# Appendix: Line drop and the maximum size of a crosspoint array

## A.1 Model and result

A crosspoint array has $N$ word lines, $N$ bit lines and one two-terminal cell at each of the $N^2$ crossings. A cell is selected by driving its word line to the potential $V_d>0$ and its bit line to zero. The other $N-1$ cells on that word line and the other $N-1$ cells on that bit line are called half-selected. The cell currents flow along resistive lines, so the selected cell receives less than $V_d$. The difference is the line drop $\Delta V$. Four premises define the model.

1. **Geometry.** Each line is fed at one end by an ideal voltage source and is open at the other. Its nodes are numbered $k=1,\dots,N$ from the driver, which is node 0. Segment $n$ joins nodes $n-1$ and $n$. A line thus has $N$ segments, the first lying between the driver and the first cell. The far-corner cell sits at node $N$ of both its lines.
2. **Lines.** Every segment is ohmic and has the same resistance $r$. The currents are steady.
3. **Cells.** The selected cell carries a prescribed current $I_s$ from its word line to its bit line. Every half-selected cell carries the same current $I_h$, independent of its voltage, with $0<I_h<I_s$. This current flows out of the selected word line and into the selected bit line, as it does when the unselected lines are held at potentials between those of the two selected lines.
4. **Criterion.** The line drop to the far-corner cell may not exceed an allowed value $V_a$. For a cell that needs the voltage $V_c$ at the current $I_s$, this value is $V_a=V_d-V_c$.

A cell that is neither selected nor half-selected touches neither selected line. Such cells, and the unselected lines, could act on the selected lines through the half-select currents, but premise 3 fixes those currents. The array therefore reduces to two chains of resistors with prescribed loads.

Write the potential of node $k$ on the selected word line as $V_d-u_k$ and that of node $k$ on the selected bit line as $v_k$, so that $u_0=v_0=0$. A selected cell at node $p$ of its word line and node $p'$ of its bit line receives $V_d-u_p-v_{p'}$. Its line drop is

$$\Delta V=u_p+v_{p'}. \tag{1}$$

Sections A.2 and A.3 show by separate methods that the far-corner cell loses

$$\Delta V(N)=r\left[\,2N I_s+N(N-1)I_h\,\right]. \tag{2}$$

Section A.4 solves the condition $\Delta V(N)\le V_a$ for the largest array, Section A.5 evaluates an example, and Section A.6 sets out what each route assumes.

## A.2 First route: charge conservation, segment by segment

The unknowns of this route are the currents in the segments. They are found from charge conservation, and Ohm's law then turns them into potentials.

### Segment currents

Let the selected cell sit at any node $p$ of the word line. The current that leaves the line at node $k$ is

$$J_k=I_h+(I_s-I_h)\,\delta_{kp}, \tag{3}$$

where $\delta_{kp}$ is the Kronecker delta. Let $i_n$ be the current in segment $n$, counted positive away from the driver. Consider the part of the line that consists of nodes $n$ to $N$. Its far end is open, so current enters it through segment $n$ and leaves it through the cells. In the steady state no charge accumulates, and

$$i_n=\sum_{k=n}^{N}J_k. \tag{4}$$

For $n\le p$ this part of the line holds the selected cell and $N-n$ half-selected cells. Hence

$$i_n=I_s+(N-n)\,I_h,\qquad 1\le n\le p. \tag{5}$$

The segments beyond node $p$ do not lie on the path from the driver to the selected cell. The cells beyond node $p$ still contribute to the drop, because their currents pass through every segment of that path, and (5) counts them.

### Drop along the word line

Ohm's law for segment $n$ reads $u_n-u_{n-1}=r\,i_n$. Adding these equations from $n=1$ to $n=p$ cancels the intermediate potentials and leaves

$$u_p=r\sum_{n=1}^{p}\left[I_s+(N-n)I_h\right].$$

The first term in the bracket occurs $p$ times. The second is an arithmetic series, with $\sum_{n=1}^{p}(N-n)=pN-p(p+1)/2$. Therefore $u_p=D(p)$, where

$$D(p)=r\left[\,pI_s+\frac{p\,(2N-p-1)}{2}\,I_h\right]. \tag{6}$$

### Rise along the bit line

On the selected bit line the cell currents enter at the nodes and flow towards the driver. Let the selected cell sit at node $p'$. Charge conservation for nodes $n$ to $N$ shows that segment $n$ carries $I_s+(N-n)I_h$ towards the driver when $n\le p'$. Current flows from higher to lower potential, so the potential rises with distance from the driver:

$$v_n-v_{n-1}=r\left[I_s+(N-n)I_h\right].$$

The same summation gives $v_{p'}=D(p')$. The word line sags and the bit line rises, and by (1) both changes reduce the cell voltage:

$$\Delta V=D(p)+D(p'). \tag{7}$$

### The worst cell

Moving the selected cell one node away from a driver changes the drop on that line by

$$D(p+1)-D(p)=r\left[I_s+(N-p-1)I_h\right],\qquad 1\le p\le N-1.$$

This is positive, so (7) is largest at $p=p'=N$. The far-corner cell is the worst cell of the array, and when it meets the criterion every other cell does too. At that position

$$D(N)=r\left[NI_s+\tfrac12N(N-1)I_h\right],$$

and $\Delta V=2D(N)$ is equation (2).

The two terms have a direct reading. The selected current crosses all $N$ segments of each line. The $N-1$ half-select currents on each line cross $1,2,\dots,N-1$ segments, which is $N/2$ on average. Both their number and their mean path grow with $N$, which makes their contribution quadratic.

## A.3 Second route: normal modes of the line

The unknowns of this route are the node potentials. They obey a symmetric linear system, which is diagonalised, and the resulting sums over modes are evaluated with the residue theorem. No result of Section A.2 is used.

### Nodal equations

Select the far-corner cell. The load at node $k$ is then $J_k=I_h+(I_s-I_h)\delta_{kN}$. At an interior node of the word line, Kirchhoff's current law written in terms of potentials is

$$2u_k-u_{k-1}-u_{k+1}=rJ_k. \tag{8}$$

At the last node, which has one neighbour, it is $u_N-u_{N-1}=rJ_N$. This takes the form (8) if a fictitious node is added with $u_{N+1}=u_N$. Equation (8) then holds for $k=1,\dots,N$ with the end conditions

$$u_0=0,\qquad u_{N+1}=u_N. \tag{9}$$

In matrix form the system is $K\mathbf u=r\mathbf J$. The $N\times N$ matrix $K$ is real, symmetric and tridiagonal, with diagonal $(2,\dots,2,1)$ and with $-1$ on the two neighbouring diagonals.

On the bit line the current $J_k$ enters node $k$ and leaves through the adjoining segments, so that $(v_k-v_{k-1})+(v_k-v_{k+1})=rJ_k$, with the same end conditions. Thus $K\mathbf v=r\mathbf J$ as well.

### Eigenvectors

The trial vector $\sin 2kx$ vanishes at $k=0$ and satisfies

$$2\sin 2kx-\sin 2(k-1)x-\sin 2(k+1)x=4\sin^2x\,\sin 2kx.$$

Put $M=2N+1$. The condition at the open end becomes

$$\sin 2(N+1)x-\sin 2Nx=2\cos Mx\,\sin x=0.$$

The roots of $\cos Mx=0$ between 0 and $\pi/2$, and the eigenvalues that belong to them, are

$$x_m=\frac{(2m-1)\pi}{2M},\qquad \lambda_m=4\sin^2x_m,\qquad m=1,\dots,N. \tag{10}$$

These $N$ eigenvalues are distinct and positive. Since $K$ is symmetric, their eigenvectors are orthogonal and form a basis. Since no eigenvalue vanishes, $K$ is invertible, so $\mathbf v=\mathbf u$ and $\Delta V=2u_N$.

The norm of an eigenvector follows from the sum of a cosine series:

$$\sum_{k=1}^{N}\sin^2 2kx_m=\frac M4-\frac{\sin 2Mx_m}{4\sin 2x_m}=\frac M4,$$

because $2Mx_m$ is a multiple of $\pi$. The orthonormal modes are therefore

$$\phi_m(k)=\frac{2}{\sqrt M}\,\sin 2kx_m. \tag{11}$$

### Expansion of the load

Expanding $\mathbf u$ in these modes and projecting $K\mathbf u=r\mathbf J$ on each of them gives

$$u_N=r\sum_{m=1}^{N}\frac{\phi_m(N)}{\lambda_m}\sum_{k=1}^{N}\phi_m(k)J_k. \tag{12}$$

The load consists of a point part $I_s-I_h$ at node $N$ and a uniform part $I_h$ on all nodes, so two projections are needed. With $\cos Mx_m=0$ and $\sin Mx_m=(-1)^{m-1}$, they are

$$\sin 2Nx_m=\sin(Mx_m-x_m)=(-1)^{m-1}\cos x_m,$$

$$\sum_{k=1}^{N}\sin 2kx_m=\frac{\cos x_m-\cos Mx_m}{2\sin x_m}=\frac12\cot x_m.$$

Inserting them in (12), with the eigenvalues (10) and the normalisation (11), yields

$$u_N=\frac rM\left[(I_s-I_h)\,S_1+\tfrac12 I_h\,S_2\right], \tag{13}$$

where

$$S_1=\sum_{m=1}^{N}\cot^2x_m,\qquad S_2=\sum_{m=1}^{N}(-1)^{m-1}\frac{\cos^2x_m}{\sin^3x_m}. \tag{14}$$

### The two sums by residues

Consider the functions

$$f_1(z)=\frac{\tan Mz}{\sin^2z},\qquad f_2(z)=\frac{\cos^2z}{\sin^3z\,\cos Mz}.$$

Both have period $\pi$; for $f_2$ this follows because $M$ is odd, so that both factors of the denominator change sign. Both tend to zero as $|\mathrm{Im}\,z|\to\infty$. Integrate each around a tall rectangle with vertical sides at $\mathrm{Re}\,z=-\eta$ and $\mathrm{Re}\,z=\pi-\eta$, where $0<\eta<\pi/2M$. The vertical sides cancel by periodicity, and the horizontal sides vanish as the height grows. The enclosed residues therefore add to zero.

The possible poles inside are $z=0$ and the points $x_m$ of (10), with $m$ now running from 1 to $M$. The middle point is $x_{N+1}=\pi/2$. The others form mirror pairs, $x_{M+1-m}=\pi-x_m$.

For $f_1$ the residue at $z=0$ is $M$, and the residue at $x_m$ is $-1/(M\sin^2x_m)$. The members of a mirror pair contribute equally, and the middle point contributes $-1/M$. Hence

$$M-\frac1M\left[1+2\sum_{m=1}^{N}\frac1{\sin^2x_m}\right]=0.$$

The sum in the bracket is thus $(M^2-1)/2=2N(N+1)$. Since $\cot^2x=1/\sin^2x-1$, subtracting $N$ gives

$$S_1=N(2N+1)=NM. \tag{15}$$

For $f_2$ the pole at the origin is of third order. Expanding the three factors,

$$f_2(z)=\frac1{z^3}\left(1-z^2+\dots\right)\left(1+\frac{z^2}{2}+\dots\right)\left(1+\frac{M^2z^2}{2}+\dots\right),$$

shows that its residue is $(M^2-1)/2=2N(N+1)$. At $x_m$ the derivative of $\cos Mz$ is $-M(-1)^{m-1}$, so the residue there is $-1/M$ times the $m$th term of $S_2$. At $\pi/2$ the double zero of $\cos^2z$ removes the pole. The members of a mirror pair again contribute equally, because $m$ and $M+1-m$ have the same parity. Hence $2N(N+1)-2S_2/M=0$, or

$$S_2=N(N+1)M. \tag{16}$$

### Result of the second route

With (15) and (16), the factor $M$ cancels from (13):

$$u_N=r\left[(I_s-I_h)N+\tfrac12N(N+1)I_h\right]=r\left[NI_s+\tfrac12N(N-1)I_h\right].$$

Doubling this gives equation (2). For a single cell, $N=1$, the one mode has $x_1=\pi/6$, so that $S_1=3$ and $S_2=6$. Equation (13) then gives $u_1=rI_s$: the half-select current drops out, as it must when there is no half-selected cell.

## A.4 The maximum size and its scaling

### The quadratic

Set the drop (2) equal to $V_a$ and collect powers of $N$. With the abbreviation $B=2I_s-I_h$, which is positive by premise 3,

$$I_hN^2+BN-\frac{V_a}{r}=0. \tag{17}$$

The product of the two roots is negative, so one root is positive. Call it $N_*$. The left side of (17) increases with $N$ for positive $N$, so the criterion is equivalent to $N\le N_*$. The largest admissible array has

$$N_{\max}=\lfloor N_*\rfloor,\qquad N_*=\frac{\sqrt{B^2+4I_hV_a/r}-B}{2I_h}, \tag{18}$$

where $\lfloor\cdot\rfloor$ denotes the integer part. At least one cell can be operated when $V_a\ge 2rI_s$.

### Reduced form

Define a characteristic size and a characteristic segment resistance,

$$N_c=\frac{B}{I_h},\qquad r_c=\frac{I_hV_a}{B^2}. \tag{19}$$

In terms of $y=N_*/N_c$, equation (17) and its positive root become

$$y^2+y=\frac{r_c}{r},\qquad y=\frac12\left(\sqrt{1+\frac{4r_c}{r}}-1\right). \tag{20}$$

The reduced size thus depends on the four parameters through the single ratio $r/r_c$.

### The two limits

Keeping the linear term of (17) and dropping the quadratic one gives a size $N_1$. Keeping the quadratic term and dropping the linear one gives a size $N_2$:

$$N_1=\frac{V_a}{rB},\qquad N_2=\sqrt{\frac{V_a}{rI_h}}. \tag{21}$$

These two expressions are equal at $r=r_c$, and each bounds $N_*$ from above with an error that can be stated.

For the first, (20) gives $N_*=N_1/(1+y)$ and $0<y<r_c/r$. Since $1/(1+y)>1-y$,

$$N_1\left(1-\frac{r_c}{r}\right)<N_*<N_1. \tag{22}$$

For $r\gg r_c$ the root therefore approaches $N_1$ and scales as $1/r$. When also $I_h\ll I_s$, this is $V_a/(2rI_s)$, the size allowed by the selected current alone.

For the second, (18) can be rewritten as $N_*=\sqrt{N_2^2+N_c^2/4}-N_c/2$, so that

$$N_2-\frac{N_c}{2}<N_*<N_2. \tag{23}$$

Because $N_c/N_2=\sqrt{r/r_c}$, the root approaches $N_2$ in relative terms for $r\ll r_c$. It then scales as $1/\sqrt r$, and its leading term does not contain $I_s$. The number of cells, $N_*^2$, scales as $1/r^2$ in the first limit and as $1/r$ in the second.

### The passage between them

Differentiating (20) at fixed currents and fixed $V_a$ gives the local scaling exponent

$$s=-\frac{d\ln N_*}{d\ln r}=\frac{1+y}{1+2y}=\frac12+\frac{1}{2\sqrt{1+4r_c/r}}. \tag{24}$$

It falls monotonically from 1 to $1/2$ as $r$ decreases, and equals $2/3$ at $N_*=N_c$. The share of the drop (2) that is due to leakage through the half-selected cells is

$$w=\frac{(N-1)I_h}{2I_s+(N-1)I_h}. \tag{25}$$

It reaches one half at $N=1+2I_s/I_h=N_c+2$. The change of exponent therefore accompanies the takeover by leakage. Lowering $r$ brings this about by admitting longer lines with more half-selected cells. Raising $I_h$ brings it about by increasing $r_c$.

## A.5 Example: a model copper metallisation cell

Take a model array of copper electrochemical metallisation cells, in which a cell is described by its two currents. The assumed parameters are a selected current $I_s$ of 10 µA, a half-select current $I_h$ of 1 nA and a segment resistance $r$ of 20 Ω. The allowed drop $V_a$ is 0.1 V. All results below are those of this model.

Equation (18) gives a root $N_*$ of 246.96. The largest array has 246 lines in each direction and 60516 cells. At this size the first route gives a far-corner drop of 99.61 mV, of which 98.40 mV is due to the selected current and 1.21 mV to leakage. Summing the modes in (13) and (14) term by term also gives 99.61 mV. One more line in each direction raises the drop to 100.02 mV, which exceeds the allowed value.

The characteristic size $N_c$ is 19999 and the characteristic resistance $r_c$ is 0.250 Ω. The ratio $r/r_c$ is 80.0, so the array lies on the $1/r$ side of the crossover, with an exponent $s$ of 0.988. Without leakage the limit $V_a/(2rI_s)$ would be 250 lines.

The full root $N_*$ is compared with its two limits (21) in the figure, as a function of $r$ at fixed $I_s$ of 10 µA, $I_h$ of 1 nA and $V_a$ of 0.1 V. The root lies below both limits, approaching $N_1\propto 1/r$ for $r\gg r_c$ and $N_2\propto 1/\sqrt r$ for $r\ll r_c$. The passage is gradual, and at $r=r_c$, where the two limits cross, the root is only 0.62 times their common value.

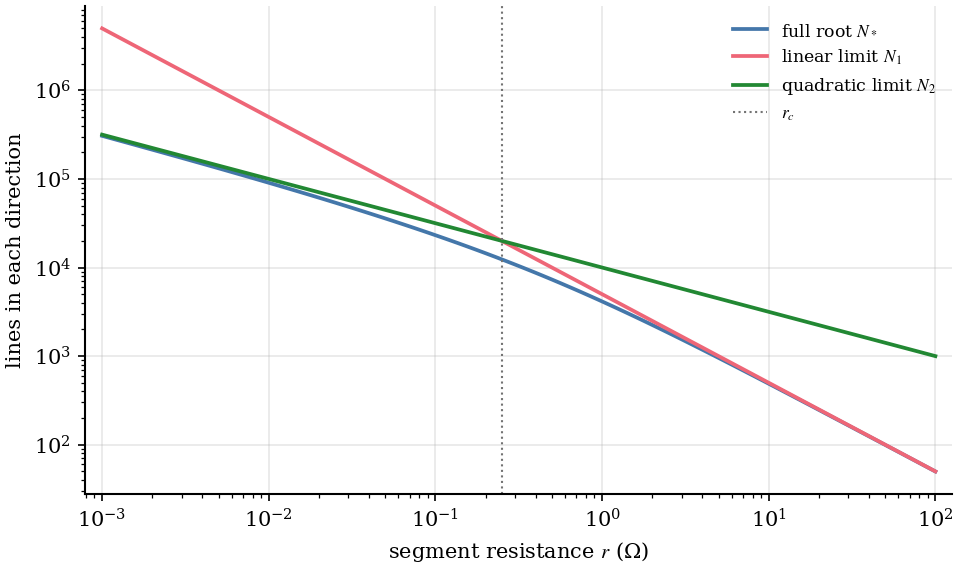

The table follows the model through the crossover for further assumed values of $r$, with the currents and the allowed drop unchanged. The share $w$ is evaluated at $N_*$.

| $r$ (Ω) | $N_*$ | $N_1$ | $N_2$ | $s$ | $w$ |
|---|---|---|---|---|---|
| 20 | 246.96 | 250.0 | 2236 | 0.988 | 0.0121 |
| 2 | 2248 | 2500 | 7071 | 0.908 | 0.101 |
| 0.2 | 1.450 × 10⁴ | 2.500 × 10⁴ | 2.236 × 10⁴ | 0.704 | 0.420 |
| 0.02 | 6.141 × 10⁴ | 2.500 × 10⁵ | 7.071 × 10⁴ | 0.570 | 0.754 |

The crossover can also be reached at fixed $r$ by raising the leakage. When the two terms of (2) each take half of $V_a$, the size is $N=V_a/(4rI_s)$ and the half-select current is $I_h=2I_s/(N-1)$. For segments of 20 Ω this happens at 125 lines and a half-select current of 161 nA. That leakage halves the admissible number of lines relative to the leakage-free array.

## A.6 What each route assumes

### Premises common to both

Both routes rest on the reduction to two chains with prescribed loads, on ohmic segments, on steady currents and on a single feed per line. Subtracting (4) for segment $k+1$ from (4) for segment $k$ and applying Ohm's law gives (8), so the two routes solve the same network. Their agreement checks the two calculations against each other; the premises remain conditions of the result. The passage from (2) to (18) adds the criterion and treats $I_s$, $I_h$, $r$ and $V_a$ as independent of $N$.

### The first route

The essential premise of the first route is the topology. Each segment must separate the line into a part with the driver and a part without one, so that charge conservation fixes its current. A second feed at the far end would close a loop and leave one current undetermined by conservation, and (4) would no longer follow.

Equal resistances and equal half-select currents are not needed for (4). They serve to turn the sum into an arithmetic series. For arbitrary positive segment resistances $r_n$ and arbitrary loads, exchanging the order of summation gives

$$u_N=\sum_{n=1}^{N}r_n\sum_{k=n}^{N}J_k=\sum_{k=1}^{N}R_kJ_k,\qquad R_k=\sum_{n=1}^{k}r_n. \tag{26}$$

Each load is weighted by the resistance between its node and the driver. Two consequences follow.

First, an output resistance $R_d$ in each driver increases every $R_k$ by $R_d$. It adds $2R_d\left[I_s+(N-1)I_h\right]$ to (2), and the condition on $N$ remains quadratic. The opposite change, attaching each driver directly to its first cell, removes the first segment and replaces $N$ by $N-1$ in (2). Under that convention $N_{\max}$ is larger by one.

Second, (26) holds for the currents that actually flow, even if they depend on the cell voltages or on the stored states. All the weights $R_k$ are positive. If every half-select current lies between zero and $I_h$ while the selected cell carries $I_s$, the far-corner drop therefore lies between $2rNI_s$ and the value (2). Equation (18) is then a guaranteed size. In the example, under this weaker premise, every array of up to 246 lines meets the criterion and no array of more than 250 lines does.

### The second route

The essential premise of the second route is a linear system with a symmetric, invertible matrix, which provides the orthogonal modes and the expansion (12). This step makes no use of the segment currents or of the absence of loops. The closed form needs more. Equal segments make the modes sinusoidal, the driven end and the open end select the values $x_m$ in (10), and a uniform $I_h$ reduces the load to the two projections that lead to $S_1$ and $S_2$. The route as carried out gives the drop at the far corner; the proof that this is the worst cell comes from the first route.

In return, the modes give the steady-state premise a time scale. Let each node have a capacitance $C$ to a fixed potential, and let the drivers and the loads be constant after they are switched on. The nodal equations become

$$rC\,\frac{d\mathbf u}{dt}+K\mathbf u=r\mathbf J.$$

The amplitude of mode $m$ relaxes exponentially to its steady value with the time constant $rC/\lambda_m$. The longest of these belongs to the smallest eigenvalue:

$$\tau_1=\frac{rC}{4\sin^2(\pi/2M)}, \tag{27}$$

which approaches $rC(2N+1)^2/\pi^2$ for large $N$. Because the modes are orthonormal, the Euclidean norm of the departure from the steady potentials decays at least as fast as $e^{-t/\tau_1}$. For lines with capacitance, the drop (2) and the size limit (18) thus apply at times long compared with $\tau_1$ after the selection.